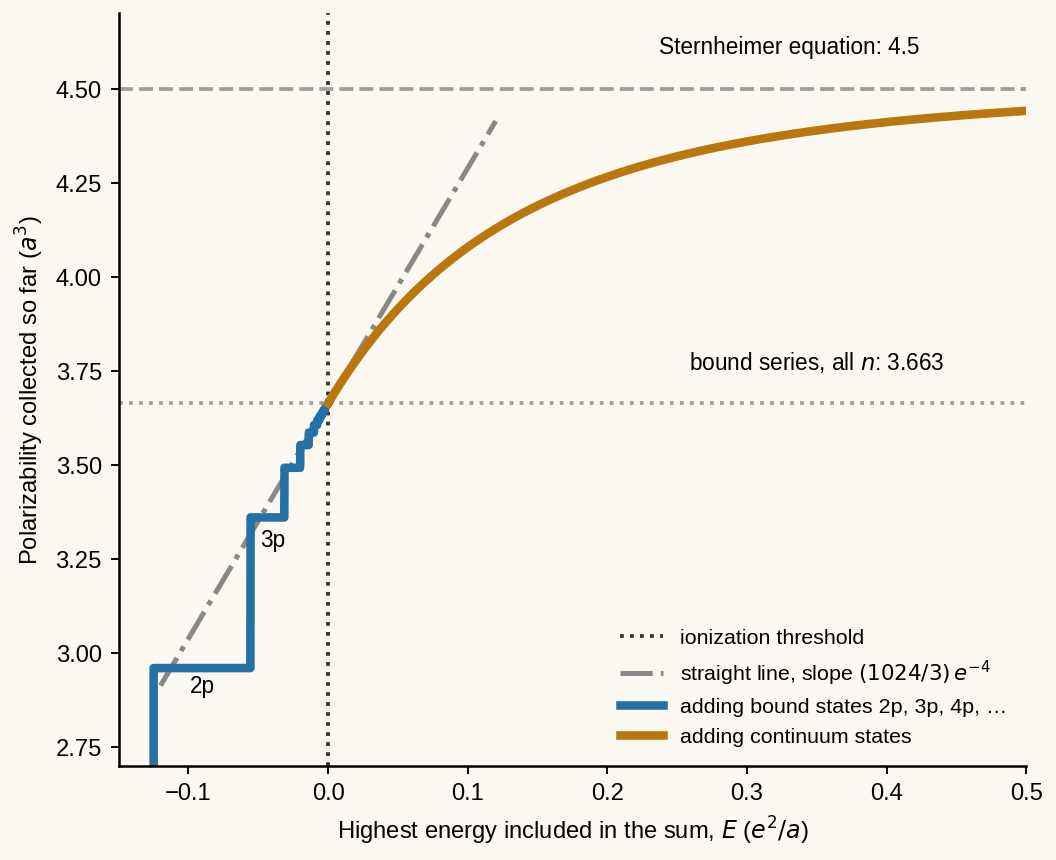

# Hydrogen's polarizability across the ionization threshold

## What is drawn

The vertical axis gives the static polarizability of ground-state hydrogen (nonrelativistic, fixed nucleus) collected from excited states up to energy $E$, the horizontal axis. Here $a$ is the Bohr radius.

A blue staircase enters from below at $E=-0.125\,e^2/a$ and reaches $2.96\,a^3$ with 2p alone. The 3p step lifts it to 3.36. Further steps shrink and crowd together, reaching 3.663 at the dotted vertical threshold, $E=0$. There an orange curve takes over without a jump or kink. It bends towards the dashed horizontal line at 4.5, the Sternheimer result, but is still just below it at the right edge. A grey dash-dotted line cuts through the steps and is tangent to the orange curve at threshold.

## What it means

The bound series converges, but to the wrong polarizability: the continuum supplies the missing $0.837\,a^3$. Half of that has arrived by $E\approx0.1\,e^2/a$, where the orange curve passes 4.08, midway between the horizontal lines.

The shared tangent shows why threshold is no natural stopping point. Step heights and level spacings both shrink as $1/n^3$, so their ratio stays finite, at $6.25\,a^3$ per $e^2/a$. The continuum starts with exactly this density.